# Hole subbands between hard walls: the Nedorezov relation derived twice

## Model and claim

The spherical Luttinger Hamiltonian for the $\Gamma_8$ quartet ($J=3/2$) is

$$H=\frac{\hbar^2}{2m_0}\Big[\big(\gamma_1+\tfrac52\gamma\big)K^2-2\gamma(\mathbf K\cdot\mathbf J)^2\Big],\qquad \mathbf K=(k,0,q),\quad q=-i\,d/dz .$$

Here $m_0$ is the free-electron mass, $k\ge 0$ the in-plane wave number, and $E$ the hole energy, counted downward from the $\Gamma_8$ edge. Define

$$a_h=\gamma_1-2\gamma,\qquad a_l=\gamma_1+2\gamma,\qquad \varepsilon=2m_0E/\hbar^2 .$$

The eigenvalues $9/4$ and $1/4$ of the squared helicity give the bulk branches $\varepsilon=a_hK^2$ and $\varepsilon=a_lK^2$. Take $\gamma$, $a_h$ and $a_l$ nonzero. A gapless HgTe film has $a_h>0>a_l$, so its $l$ branch lies at $E<0$ and is the conduction band.

All four envelopes vanish at $z=0$ and $z=L$. Define $k_h$ and $k_l$, real or imaginary, by

$$\varepsilon=a_h(k^2+k_h^2)=a_l(k^2+k_l^2).$$

With $S_j=\sin k_jL$ and $C_j=\cos k_jL$, the claim is $F=0$, where

$$F=A\,S_hS_l+B\,(1-C_hC_l),$$
$$A=4k_h^2k_l^2+k^2(k_h^2+k_l^2)+4k^4,\qquad B=6k^2k_hk_l .$$

**Predict:** can the four coupled envelopes be reduced to two?

Yes. In the basis $|J_z\rangle$, take

$$u=\frac{|\tfrac32\rangle-i|{-\tfrac32}\rangle}{\sqrt2},\qquad v=\frac{i|\tfrac12\rangle-|{-\tfrac12}\rangle}{\sqrt2}.$$

These two states span an invariant block, in which $H$ is $\hbar^2/2m_0$ times

$$h(q)=\begin{pmatrix}(\gamma_1+\gamma)k^2+a_hq^2&\sqrt3\,\gamma k(k-2iq)\\ \sqrt3\,\gamma k(k+2iq)&(\gamma_1-\gamma)k^2+a_lq^2\end{pmatrix}.$$

The complementary block is $h(-q)$. The reflection $z\to L-z$ maps one onto the other, so both have the same energies.

## Route 1: waves that close after a round trip

Let $k>0$, $k_h,k_l\neq0$ and $\varepsilon\neq0$. Then $k_h^2\ne k_l^2$, and four distinct exponentials span the solution space. Solving $(h(q)-\varepsilon)\chi=0$ on each branch gives

$$\chi_h(q)=\begin{pmatrix}k-2iq\\-\sqrt3k\end{pmatrix},\qquad \chi_l(q)=\begin{pmatrix}\sqrt3k\\k+2iq\end{pmatrix}.$$

Collect them as columns, $V_\pm=\big(\chi_h(\pm k_h),\ \chi_l(\pm k_l)\big)$, and set $\Lambda=\mathrm{diag}(p,s)$ with $p=e^{ik_hL}$, $s=e^{ik_lL}$. If $\mathbf a$ and $\mathbf b$ hold the amplitudes of the waves with positive and negative exponents, the walls require

$$V_+\mathbf a+V_-\mathbf b=0,\qquad V_+\Lambda\mathbf a+V_-\Lambda^{-1}\mathbf b=0 .$$

**Predict:** what remains when $\mathbf a$ is eliminated?

A round trip. With $W=V_+^{-1}V_-$, the first wall gives $\mathbf a=-W\mathbf b$, and the second gives $\mathbf b=X\mathbf b$ with $X=\Lambda W^{-1}\Lambda W$. Hence

$$\det(1-X)=1-\operatorname{tr}X+\det X=0 .$$

Here $\det X=p^2s^2$. With $w=W_{11}W_{22}/\det W$, direct multiplication gives

$$\operatorname{tr}X=w(p^2+s^2)+2(1-w)ps .$$

Division by $ps$ turns the exponentials into cosines:

$$\frac{\det(1-X)}{ps}=2\cos(k_h+k_l)L-2w\cos(k_h-k_l)L-2(1-w)$$
$$=-2\big[(1-w)(1-C_hC_l)+(1+w)S_hS_l\big].$$

**Predict:** the walls now enter through the single number $w$. What must $(1+w)/(1-w)$ be if the claim is right?

It must be $A/B$. The determinants are $\det V_\pm=4(k^2+k_hk_l)\pm2ik(k_l-k_h)$. The diagonal elements of $W$ are $[4(k^2-k_hk_l)\pm2ik(k_h+k_l)]/\det V_+$, and $\det W=\det V_-/\det V_+$. Therefore

$$w=\frac{4(k^2-k_hk_l)^2+k^2(k_h+k_l)^2}{4(k^2+k_hk_l)^2+k^2(k_h-k_l)^2}=\frac{A-B}{A+B}.$$

So $1-w=2B/(A+B)$ and $1+w=(1-w)A/B$. The determinant of the original four wall equations is $\det V_+\det V_-\det(1-X)/(ps)$, and $\det V_+\det V_-=4(A+B)$. It equals

$$-16\,\big[A\,S_hS_l+B(1-C_hC_l)\big]=-16F .$$

Both sides are continuous in $k,k_h,k_l$, so the equality also holds where $V_+$ or $V_-$ is singular. A nonzero state exists exactly when $F=0$.

## Route 2: shooting from one wall

This route uses neither bulk spinors nor reflections. Start at $z=0$ with $\psi(0)=0$ and slope $\psi'(0)=\mathbf g$, and ask whether $\psi(L)$ can vanish for some $\mathbf g\ne0$.

**Predict:** which transform turns this initial-value problem into algebra?

The Laplace transform $\hat\psi(s)=\int_0^\infty e^{-sz}\psi\,dz$, in which $s$ is now the transform variable and $\psi$ is continued beyond $L$ by the same differential equation. Since $\psi(0)=0$, $d/dz$ becomes $s$, and $d^2/dz^2$ becomes $s^2$ with the extra term $-\mathbf g$. Thus

$$M(s)\hat\psi=T\mathbf g,\qquad M(s)=h(-is)-\varepsilon,\qquad T=-\mathrm{diag}(a_h,a_l).$$

The bulk branches fix the determinant:

$$\det M=a_ha_l(s^2+k_h^2)(s^2+k_l^2).$$

At $s^2=-k_h^2$ the diagonal entries are $M_{11}=3\gamma k^2$ and $M_{22}=\gamma(k^2+4k_h^2)$. At $s^2=-k_l^2$ they are $M_{11}=-\gamma(k^2+4k_l^2)$ and $M_{22}=-3\gamma k^2$. Partial fractions of $M^{-1}$, followed by inversion at $z=L$, give $\psi(L)=GT\mathbf g$ with

$$G=\frac{\gamma}{a_ha_l(k_l^2-k_h^2)}\begin{pmatrix}(k^2+4k_h^2)\sigma_h+3k^2\sigma_l&-\sqrt3k\,(k\delta-2c)\\-\sqrt3k\,(k\delta+2c)&3k^2\sigma_h+(k^2+4k_l^2)\sigma_l\end{pmatrix},$$

where $\sigma_j=S_j/k_j$, $\delta=\sigma_h-\sigma_l$ and $c=C_h-C_l$.

**Predict:** which terms cancel in the determinant of the displayed matrix?

The terms $3k^4\sigma_h^2$ and $3k^4\sigma_l^2$ cancel. What remains is

$$12k^2\big[S_h^2+S_l^2+(C_h-C_l)^2\big]+4\sigma_h\sigma_lA .$$

The square bracket equals $2(1-C_hC_l)$, so the sum is $4F/(k_hk_l)$. Because $k_l^2-k_h^2=-4\gamma\varepsilon/(a_ha_l)$, the prefactor simplifies:

$$\det G=\frac{F}{4\varepsilon^2k_hk_l}.$$

As $T$ is invertible, a state exists exactly when $\det G=0$. This proves the relation again and shows which roots of $F$ to discard: zeros that come from the factors $k_h$, $k_l$ or $\varepsilon^2$ count as states if $\det G$, taken as a limit, vanishes there too.

**Predict:** $F$ vanishes at $E=0$ for every $k$. Is there a state?

At $E=0$, $k_h^2=k_l^2=-k^2$ and $M^{-1}$ has double poles. Its inversion uses

$$\sigma=\frac{\sinh kL}{k},\qquad \tau=\frac{kL\cosh kL-\sinh kL}{2k^3},\qquad r=\frac{L\sinh kL}{2k},$$

the inverse transforms of $1/(s^2-k^2)$, $1/(s^2-k^2)^2$ and $s/(s^2-k^2)^2$. The determinant is

$$\det G=\frac{a_ha_l\sigma^2+12\gamma^2k^2(r^2-\sigma\tau-k^2\tau^2)}{(a_ha_l)^2}=\frac{a_ha_l\sinh^2kL+3\gamma^2(\sinh^2kL-k^2L^2)}{(a_ha_lk)^2}.$$

For $a_ha_l>0$ and $k>0$ this is positive, so $E=0$ is no state. In the gapless case with $3\gamma^2>|a_ha_l|$, it vanishes at one value of $kL>0$, because $\sinh x/x$ rises from 1 without bound:

$$\frac{\sinh kL}{kL}=\sqrt{\frac{3\gamma^2}{3\gamma^2+a_ha_l}} .$$

## What each route assumes

**Both routes:** an isolated $\Gamma_8$ quartet, spherical and constant parameters, no strain or inversion-asymmetry terms, a flat potential, and four envelopes that vanish at both walls.

**Route 1:** in addition, $k>0$, $k_h,k_l\ne0$ and $E\neq0$, so that the four plane waves are independent. Imaginary wave numbers are allowed.

**Route 2:** constant coefficients and an invertible $T$, that is $a_ha_l\neq0$. Coinciding exponents are covered by the limit of $\det G$. At $k=0$ it gives $S_hS_l=0$, hence $\varepsilon=a_h(n\pi/L)^2$ or $\varepsilon=a_l(n\pi/L)^2$ with $n=1,2,\dots$

## Scaling and a gapless film

**Predict:** which combinations survive when lengths are measured in $L$?

Let $m_h=m_0/a_h$ and $m_l=m_0/a_l$, with signs kept, and define $\eta=2m_hEL^2/\hbar^2$. Then

$$(k_hL)^2=\eta-(kL)^2,\qquad (k_lL)^2=\frac{m_l}{m_h}\,\eta-(kL)^2 .$$

Each subband therefore has $\eta=\eta_n(kL,\,m_l/m_h)$. It is $EL^2$ in units of $\hbar^2/2m_h$, not $EL^2$ itself, that depends on these two numbers alone.

Take a film 20 lattice constants thick, with the compiled HgTe value 6.46 Å (room temperature; Cava 2013). Its thickness is $L=$ 12.9 nm. The assumed band parameters are $\gamma_1=$ −13 and $\gamma=$ −8, so $a_h=$ 3.0, $a_l=$ −29 and $m_l/m_h=$ −0.103. The energies below are those of this model.

For $E>0$ the negative mass ratio makes $k_l$ imaginary. When $k>0$ and $\eta>(kL)^2$, the hole wave oscillates through $k_h$ and carries an evanescent $l$ part. At $kL=$ 0.5 the relation has the root $\eta=$ 8.536, or $E=$ 5.84 meV. This lies below $\pi^2$, the value of $\eta$ for the first $h$ state at $k=0$.

The zero-energy condition is met at $kL=$ 1.39, or $k=$ 0.107 nm⁻¹. There the film has a state exactly at the $\Gamma_8$ edge, a root of $\det G$ as well as of $F$.

Whereas the bulk $h$ branch at $q=0$, $\eta=(kL)^2$, rises with $kL$, the first $h$ subband of the film falls from $\pi^2$ and crosses the $\Gamma_8$ edge at $kL=$ 1.39. Both are plotted against $kL$ at the fixed mass ratio $m_l/m_h=$ −0.103. Where the subband lies below the bulk curve, $k_h$ is imaginary.

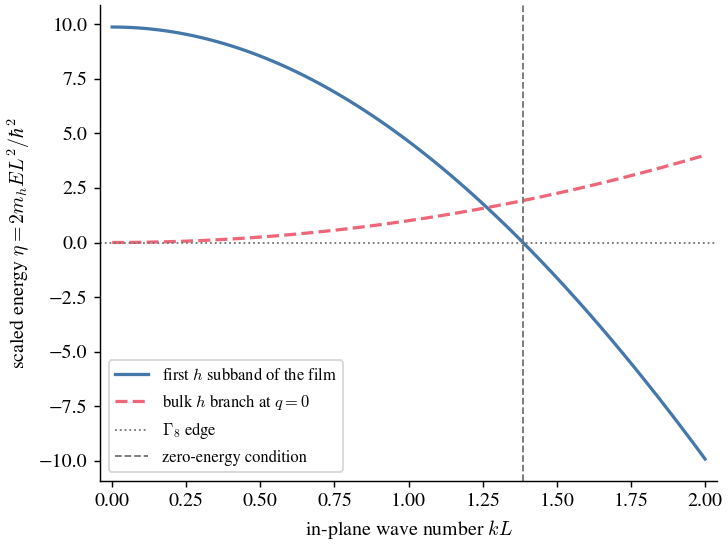

